# Dropping the symmetry of the potential in the Gunnarsson–Lundqvist theorem: the 2s2p ³P level of Be

## Conventions and statement

I work in Hartree atomic units, with a fixed point nucleus at the origin and a nonrelativistic, spin-free Hamiltonian for $N$ electrons,

$$H=T+W+V,\qquad T=-\tfrac12\sum_i\nabla_i^2,\qquad W=\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|},\qquad V=\sum_i v(\mathbf r_i).$$

Let $G$ be the group made of the rotations about the origin, the inversion and the rotations of the total spin. $T+W$ commutes with all of $G$. An irreducible representation $\Gamma$ is labelled by $L$, $S$ and the parity, which I mark by o (odd) or e (even) where needed. I write $\mathcal H_\Gamma$ for the space of antisymmetric wave functions that transform according to $\Gamma$, $P$ for the projector on it, and $Q=1-P$. The projector is built from the group and does not depend on $v$. For the 2s2p level of Be, $N=4$ and $\Gamma={}^3P^{\rm o}$.

The functional of the sector $\Gamma$ is

$$F_\Gamma[n]=\inf_{\Psi\in\mathcal H_\Gamma,\ \Psi\to n}\langle\Psi|T+W|\Psi\rangle. \tag{1}$$

The search runs over normalised functions of finite kinetic energy with density $n$, and $F_\Gamma[n]=+\infty$ if there is none. I do not require $n$ to be spherical, since the density of a single $P$ state need not be.

The theorem says: if $v$ is invariant under $G$, and the bottom of the spectrum of $H$ in $\mathcal H_\Gamma$ is an eigenvalue $E_\Gamma$, then

$$E_\Gamma=\min_n\Big\{F_\Gamma[n]+\int v\,n\,d^3r\Big\}. \tag{2}$$

The assumption I examine is the invariance of $v$. I want to know what the right side of (2) returns without it, and how far that lies from an eigenvalue of $H$.

## Where the assumption enters

The proof has two steps. In the first I use $\langle\Psi|V|\Psi\rangle=\int vn\,d^3r$ and sort the functions of $\mathcal H_\Gamma$ by their densities. A search over densities, followed by a search over the functions with each density, covers the whole sector:

$$\inf_n\Big\{F_\Gamma[n]+\int v\,n\,d^3r\Big\}=\inf_{\Psi\in\mathcal H_\Gamma}\langle\Psi|H|\Psi\rangle\equiv\tilde E. \tag{3}$$

No symmetry of $v$ has been used. Equation (3) holds for any potential for which the energy is bounded below.

In the second step I suppose that the infimum is attained by a function $\tilde\Psi$. Stationarity under variations inside $\mathcal H_\Gamma$ gives $P(H-\tilde E)\tilde\Psi=0$, so $\tilde E$ is the lowest eigenvalue of $PHP$ on $\mathcal H_\Gamma$. What remains of the Schrödinger equation is its component outside the sector. Since $Q(T+W)P=0$, that component is

$$(H-\tilde E)\tilde\Psi=QV\tilde\Psi. \tag{4}$$

This is where the assumption enters. An invariant $v$ gives $QVP=0$, the right side of (4) vanishes, and $\tilde\Psi$ is an eigenfunction of $H$. By (3), no eigenfunction in $\mathcal H_\Gamma$ lies below $\tilde E$. Hence $\tilde E=E_\Gamma$, the density of $\tilde\Psi$ attains the minimum in (2), and the higher levels of the same symmetry are not given by that minimum.

Without the assumption, the minimisation still has a definite meaning: it solves $PHP$ in place of $H$. Its error comes from the discarded blocks $QVP$ and $PVQ$.

## The first correction

I put

$$v=v_0+\lambda u,\qquad H=H_0+\lambda U,\qquad U=\sum_i u(\mathbf r_i),$$

with these premises:

1. The potential $v_0$ is spherical. The lowest level $E_0$ of symmetry $\Gamma$ is an isolated eigenvalue of $H_0$, and its eigenspace is a single term, with nine states for ${}^3P^{\rm o}$.
2. The perturbation $u$ is real, spin-free and bounded, has a bounded gradient, and is symmetric about the $z$ axis.

By the Kato–Rellich theorem, the levels that grow out of $E_0$ are then analytic in $\lambda$ near zero. Both $H$ and $PHP$ commute with $L_z$ and $S_z$, and each block of given $M_L$ and $M_S$ contains one state $\Psi_0$ of the term. I can therefore use nondegenerate perturbation theory and compare the two operators block by block. From here on $E$ and $\tilde E$ refer to one block; the minimum (3) is the lowest of the block values $\tilde E$.

Because $H_0$ commutes with $P$, I can choose each of its eigenstates $|k\rangle$ either inside or outside $\mathcal H_\Gamma$. I write $U_{k0}=\langle k|U|\Psi_0\rangle$, and sums over $k$ include the continuum. With $\Psi=\Psi_0+\lambda\Psi_1+\dots$ and $\langle\Psi_0|\Psi_1\rangle=0$, the first-order equation is

$$(H_0-E_0)\Psi_1=-(U-E^{(1)})\Psi_0 .$$

Projecting on $\Psi_0$ gives $E^{(1)}=U_{00}$. Projecting on $|k\rangle$ gives $\langle k|\Psi_1\rangle=-U_{k0}/(E_k-E_0)$. The second-order equation, projected on $\Psi_0$, gives $E^{(2)}=\langle\Psi_0|U|\Psi_1\rangle$. Thus

$$E=E_0+\lambda U_{00}-\lambda^2\sum_{k\ne0}\frac{|U_{k0}|^2}{E_k-E_0}+O(\lambda^3).$$

The same steps for $PHP$ give the same expression, with the sum confined to states inside $\mathcal H_\Gamma$. The first-order shift and the second-order relaxation within the sector cancel in the difference, which leaves

$$\delta\equiv E-\tilde E=\delta^{(2)}+O(\lambda^3),\qquad \delta^{(2)}=-\lambda^2\sum_{k\notin\Gamma}\frac{|U_{k0}|^2}{E_k-E_0}. \tag{5}$$

This is the first correction to (2). Each block value $\tilde E$ is right through first order and misses the second-order coupling to other symmetries.

The density is affected one order earlier. The two first-order wave functions differ by the terms with $k\notin\Gamma$. With $\hat n(\mathbf r)$ the density operator, the true density exceeds the minimising one by

$$\delta n(\mathbf r)=-2\lambda\,{\rm Re}\sum_{k\notin\Gamma}\frac{\langle\Psi_0|\hat n(\mathbf r)|k\rangle\,U_{k0}}{E_k-E_0}+O(\lambda^2).$$

Multiplying by $u$ and integrating turns $\hat n$ into $U$. To leading order, therefore,

$$\delta^{(2)}=\frac{\lambda}{2}\int u\,\delta n\,d^3r. \tag{6}$$

The missing energy is half the interaction of the perturbation with the missing density.

## Sign, and a lower bound on the magnitude

For an excited level the denominators in (5) can have either sign. Here spin settles the matter. A spin-free $U$ commutes with the total spin, so the sum for a triplet runs over triplets, and the singlet ground state drops out. I add a third premise:

3. $E_0$ is the lowest triplet level of $H_0$.

All denominators are then positive and $\delta^{(2)}\le0$. The symmetry-restricted minimum lies too high at this order, unless $QU\Psi_0=0$.

I now take $u$ odd under inversion. Every function in $\mathcal H_\Gamma$ has a definite parity, so every density with finite $F_\Gamma$ obeys $n(-\mathbf r)=n(\mathbf r)$ and gives $\int un\,d^3r=0$. Consequently

$$\tilde E=E_0\quad\text{for every }\lambda. \tag{7}$$

The functional does not respond to an odd perturbation, and $\delta$ is the whole shift of the level. Inversion maps $H(\lambda)$ to $H(-\lambda)$ and preserves $M_L$ and $M_S$. The shift is therefore even in $\lambda$, and the remainder in (5) is $O(\lambda^4)$.

To bound the correction I define the moments

$$m_j=\sum_{k\notin\Gamma}(E_k-E_0)^j\,|U_{k0}|^2,\qquad \delta^{(2)}=-\lambda^2m_{-1}.$$

For odd $u$ the function $U\Psi_0$ lies wholly outside the sector, and completeness gives $m_0=\langle U^2\rangle$, the average being taken in $\Psi_0$. Since $U$ commutes with $W$ and with the external potential, and $[U,[T,U]]=\sum_i|\nabla u(\mathbf r_i)|^2$,

$$m_1=\tfrac12\big\langle[U,[H_0,U]]\big\rangle=\tfrac12\int n_0\,|\nabla u|^2\,d^3r,$$

where $n_0$ is the density of $\Psi_0$. All excitation energies in the sums are positive, so the Cauchy–Schwarz inequality gives $m_0^2\le m_1m_{-1}$, that is,

$$-\delta^{(2)}\ \ge\ \frac{2\lambda^2\langle U^2\rangle^2}{\int n_0\,|\nabla u|^2\,d^3r}. \tag{8}$$

Under the three premises, an odd perturbation with $U\Psi_0\ne0$ thus produces a strictly negative correction.

## A model of Be

To get a size I take nuclear charge $Z=4$, keep a 1s orbital doubly occupied, and distribute two electrons over one 2s and three 2p orbitals. Each orbital is $\phi=\chi(r)/r$ times a real spherical harmonic. With the labels $1$, $s$ and $p$ for 1s, 2s and 2p, the normalised radial functions are

$$\chi_1=2a^{3/2}\,r\,e^{-ar},\qquad \chi_p=\frac{2}{\sqrt3}\,b^{5/2}\,r^2e^{-br},\qquad \chi_s=\frac{\chi_p-\sigma\chi_1}{\sqrt{1-\sigma^2}},$$

$$\sigma=\int_0^\infty\chi_1\chi_p\,dr=\frac{8\sqrt3\,a^{3/2}b^{5/2}}{(a+b)^4}.$$

The exponents are assumed parameters, $a$ = 3.7 and $b$ = 1.0, which give $\sigma$ = 0.202. All energies and moments below belong to this model.

The model space contains the terms $2s^2\ {}^1S$, $2s2p\ {}^3P^{\rm o}$ and ${}^1P^{\rm o}$, and $2p^2\ {}^3P^{\rm e}$, ${}^1D$ and ${}^1S$. It is invariant under $G$. Equations (1) to (7) therefore hold in it, with the searches confined to the model space and $H$ replaced by its matrix.

With $r_<$ and $r_>$ the smaller and larger of $r$ and $r'$, I define the direct and exchange radial integrals

$$J^k(i,j)=\iint\chi_i^2(r)\,\frac{r_<^k}{r_>^{k+1}}\,\chi_j^2(r')\,dr\,dr',$$

$$K^k(i,j)=\iint\chi_i(r)\chi_j(r)\,\frac{r_<^k}{r_>^{k+1}}\,\chi_i(r')\chi_j(r')\,dr\,dr'.$$

A valence electron of angular momentum $l$ in the field of the nucleus and the core has the energy

$$\epsilon_i=\int_0^\infty\Big[\tfrac12\Big(\frac{d\chi_i}{dr}\Big)^2+\Big(\frac{l(l+1)}{2r^2}-\frac Zr\Big)\chi_i^2\Big]dr+2J^0(1,i)-\frac{K^l(1,i)}{2l+1}.$$

Evaluating the integrals gives:

| Quantity | Value (hartree) |
|---|---|
| $\epsilon_s$ | -0.6559 |
| $\epsilon_p$ | -0.5146 |
| $J^0(s,s)$ | 0.3553 |
| $J^0(s,p)$ | 0.3589 |
| $J^0(p,p)$ | 0.3633 |
| $J^2(p,p)$ | 0.1758 |
| $K^1(s,p)$ | 0.2337 |

I omit the core energy, which is common to all terms. The Slater–Condon rules then give

$$E({}^3P^{\rm o})=\epsilon_s+\epsilon_p+J^0(s,p)-\tfrac13K^1(s,p),\qquad E({}^1P^{\rm o})=E({}^3P^{\rm o})+\tfrac23K^1(s,p),$$

$$E({}^3P^{\rm e})=2\epsilon_p+J^0(p,p)-\tfrac15J^2(p,p),\qquad E({}^1D)=2\epsilon_p+J^0(p,p)+\tfrac1{25}J^2(p,p).$$

The two ${}^1S$ terms mix through the matrix

$$\begin{pmatrix}2\epsilon_s+J^0(s,s)&K^1(s,p)/\sqrt3\\ K^1(s,p)/\sqrt3&2\epsilon_p+J^0(p,p)+\tfrac25J^2(p,p)\end{pmatrix},$$

whose lower eigenvalue is the ground level of the model. The level $E_0=E({}^3P^{\rm o})$ lies above it by $\omega$ = 3.04 eV, so (2) here delivers an excited state. The other triplet term lies higher still, by

$$\Delta=E({}^3P^{\rm e})-E({}^3P^{\rm o}),$$

which is 0.188 hartree, or 5.13 eV. Since $\Delta>0$, the third premise holds in the model.

The dependence of the functional on $\Gamma$ can be read off as well. Each odd sector holds a single term, on which $T+W$ is constant by Schur's lemma. The singlet and the triplet built from 2s and the same 2p orbital have the same density $n$, hence the same potential energy. At that density

$$F_{{}^1P^{\rm o}}[n]-F_{{}^3P^{\rm o}}[n]=\tfrac23K^1(s,p),$$

which amounts to 4.24 eV.

## Size of the correction in a uniform field

I break the symmetry with a uniform electric field along $+z$. An electron has charge $-1$, so $u=z$ and $\lambda$ is the field strength, in units of 514 V/nm. In the finite model space $U$ is a bounded matrix, as the expansion requires.

Among the valence orbitals, $z$ connects $s$ with $p_z$ and has no other matrix element. Its value is

$$d=\frac1{\sqrt3}\int_0^\infty\chi_s\,r\,\chi_p\,dr=\frac{1}{\sqrt{3(1-\sigma^2)}}\Big(\frac{5}{2b}-\frac{4\sigma^2}{a+b}\Big),$$

or 1.45 bohr. Let $|i\,j\rangle$ be the normalised triplet with valence orbitals $i$ and $j$, antisymmetric in space. Within the model space,

$$U|s\,p_x\rangle=d\,|p_z\,p_x\rangle,\qquad U|s\,p_y\rangle=d\,|p_z\,p_y\rangle,\qquad U|s\,p_z\rangle=0.$$

The last relation follows because either transition, $s\to p_z$ or $p_z\to s$, would put both triplet electrons in one orbital. The $\Sigma$ component ($M_L=0$) therefore stays at $E_0$ in the model. Each $\Pi$ component ($|M_L|=1$) couples to one state of ${}^3P^{\rm e}$, through the matrix

$$\begin{pmatrix}E_0&\lambda d\\ \lambda d&E_0+\Delta\end{pmatrix}.$$

The minimisation with $F_{{}^3P^{\rm o}}$ returns the upper left element, in agreement with (7). The lower eigenvalue differs from it by

$$\delta_\Pi=\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+\lambda^2d^2}=-\frac{\lambda^2d^2}{\Delta}+\frac{\lambda^4d^4}{\Delta^3}+\dots \tag{9}$$

The leading term is (5) with a single intermediate state. Its coefficient $d^2/\Delta$ is 11.2 atomic units.

The expansion parameter is the mixing amplitude $x=\lambda d/\Delta$, and the series converges for $|x|<1/2$. Taylor's theorem gives $1+y/2-y^2/8\le\sqrt{1+y}\le1+y/2$ for $y\ge0$. With $y=4x^2$, this shows that $\delta_\Pi$ differs from $\delta^{(2)}$ by at most the fraction $x^2$ of the latter.

| Field (V/nm) | $x$ | $\delta^{(2)}$ (meV) | $\delta_\Pi$ (meV) | $-\delta_\Pi/\omega$ |
|---|---|---|---|---|
| 0.1 | 0.00150 | −0.01153 | −0.01153 | 3.8 × 10⁻⁶ |
| 1 | 0.0150 | −1.153 | −1.153 | 3.8 × 10⁻⁴ |
| 3 | 0.0450 | −10.38 | −10.36 | 0.0034 |

At 1 V/nm the restricted minimum lies too high by 1.15 meV, less than a thousandth of the excitation energy. That same amount is the whole $\Sigma$–$\Pi$ splitting of the model, which the functional puts at zero.

Compared with the restricted minimum, which stays at $E_0$ in every field, the $\Pi$ level of the model falls steadily, as the plot of $\delta_\Pi$ and its leading term $\delta^{(2)}$ shows for fixed $d$ = 1.45 bohr and $\Delta$ = 5.13 eV. The leading term accounts for nearly the whole gap in weak fields and overestimates it in stronger ones. At $x=1/2$, the limit of convergence of the series, the field is 33 V/nm and the overestimate is 21 percent.

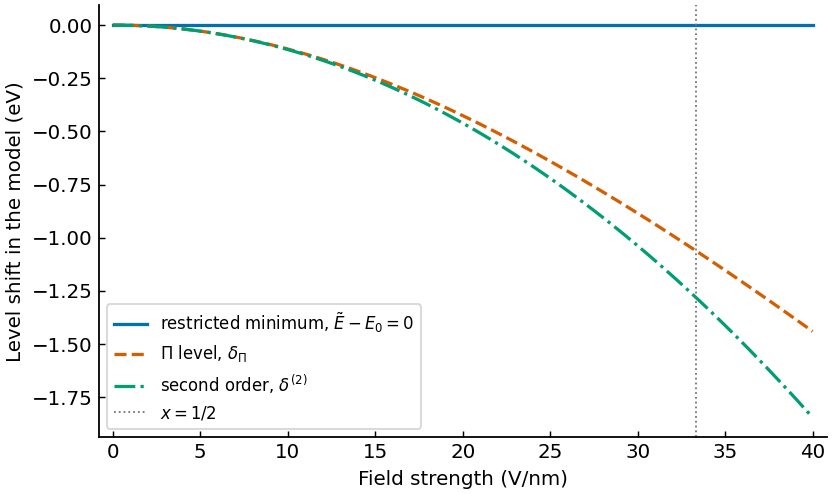

The density error appears as a dipole moment. By the Hellmann–Feynman theorem,

$$\mu=-\langle U\rangle=-\frac{d\delta_\Pi}{d\lambda}=\frac{2\lambda d^2}{\sqrt{\Delta^2+4\lambda^2d^2}},$$

with the average now taken in the perturbed state. At 1 V/nm this is 0.0436 atomic units, whereas every density admitted by $F_{{}^3P^{\rm o}}$ has zero dipole moment. To leading order $\delta_\Pi=-\lambda\mu/2$, which is (6).

The vanishing shift of the $\Sigma$ component comes from the truncation of the orbital space, since (8) excludes a zero in the full space. That inequality involves just $m_{-1}$, $m_0$ and $m_1$, which stay finite for $u=z$ when $\Psi_0$ decays exponentially. Its denominator is then $N=4$, and its right side is $\lambda^2\langle U^2\rangle^2/2$.

I evaluate this on the model determinants with $M_S=1$, now using the unprojected operator $z$. Each orbital has a definite parity, so the diagonal matrix elements of $z$ vanish. The average $\langle U^2\rangle$ is then the sum of the orbital averages of $z^2$, minus twice the squared matrix element of $z$ for each pair of equal spin. The angular average of $\cos^2\vartheta$, with $\vartheta$ the polar angle, is $1/3$ for $s$, $1/5$ for $p_x$ and $3/5$ for $p_z$. Hence

$$\langle U^2\rangle_\Pi=\tfrac23\langle r^2\rangle_1+\tfrac13\langle r^2\rangle_s+\tfrac15\langle r^2\rangle_p,$$

$$\langle U^2\rangle_\Sigma=\tfrac23\langle r^2\rangle_1+\tfrac13\langle r^2\rangle_s+\tfrac35\langle r^2\rangle_p-2d^2-2d_1^2,$$

where $d_1=4\sigma/[\sqrt3\,(a+b)]$ is the matrix element of $z$ between 1s and $2p_z$. The two averages are 4.23 and 2.99 bohr². At 1 V/nm the right side of (8) becomes 0.921 meV for $\Pi$ and 0.459 meV for $\Sigma$. These figures are estimates of the bound, because (8) was derived for eigenfunctions of the unprojected $H_0$. Both are smaller than the model's $|\delta_\Pi|$ and larger than a tenth of it.

## Recovering the theorem with the remaining symmetry

In this section either $u$ is bounded, as in premise 2, or the uniform field acts within the model space. The perturbed potential keeps a subgroup of $G$: the rotations about $z$, the reflections in planes containing $z$, and the spin rotations. If I build $P$ from this subgroup, the right side of (4) vanishes again. The theorem then holds for the sectors ${}^3\Pi$ and ${}^3\Sigma^+$, each with its own functional.

In the model I can follow how $F_{{}^3\Pi}$ recovers the correction. Its search contains the states

$$\Psi_\theta=\cos\theta\,|s\,p_x\rangle-\sin\theta\,|p_z\,p_x\rangle,$$

with densities

$$n_\theta=2\phi_1^2+\phi_{p_x}^2+(\cos\theta\,\phi_s-\sin\theta\,\phi_{p_z})^2 .$$

The part $-\sin2\theta\,\phi_s\phi_{p_z}$ is odd under inversion. Whenever it is nonzero, $F_{{}^3P^{\rm o}}[n_\theta]$ is infinite while $F_{{}^3\Pi}[n_\theta]$ is finite. The energy along this family is

$$\langle\Psi_\theta|H|\Psi_\theta\rangle=E_0+\Delta\sin^2\theta-\lambda d\sin2\theta .$$

Its minimum lies at $\tan2\theta=2\lambda d/\Delta$ and equals $E_0+\delta_\Pi$, with $\delta_\Pi$ given by (9).

A smaller group has fewer labels with which to separate states. The $M_L=0$ component of $2s2p\ {}^1P^{\rm o}$ becomes ${}^1\Sigma^+$, the symmetry of the ground state. The minimum in that sector tends to the ground level as $\lambda\to0$, so this component is no longer reached. The components of $2s2p\ {}^3P^{\rm o}$ remain separated from the ground state by their spin. Since they start from the lowest triplet level, which is isolated, they are the lowest ${}^3\Sigma^+$ and ${}^3\Pi$ states for small $\lambda$, and (2) gives their energies once $F_{{}^3P^{\rm o}}$ is replaced by $F_{{}^3\Sigma^+}$ and $F_{{}^3\Pi}$.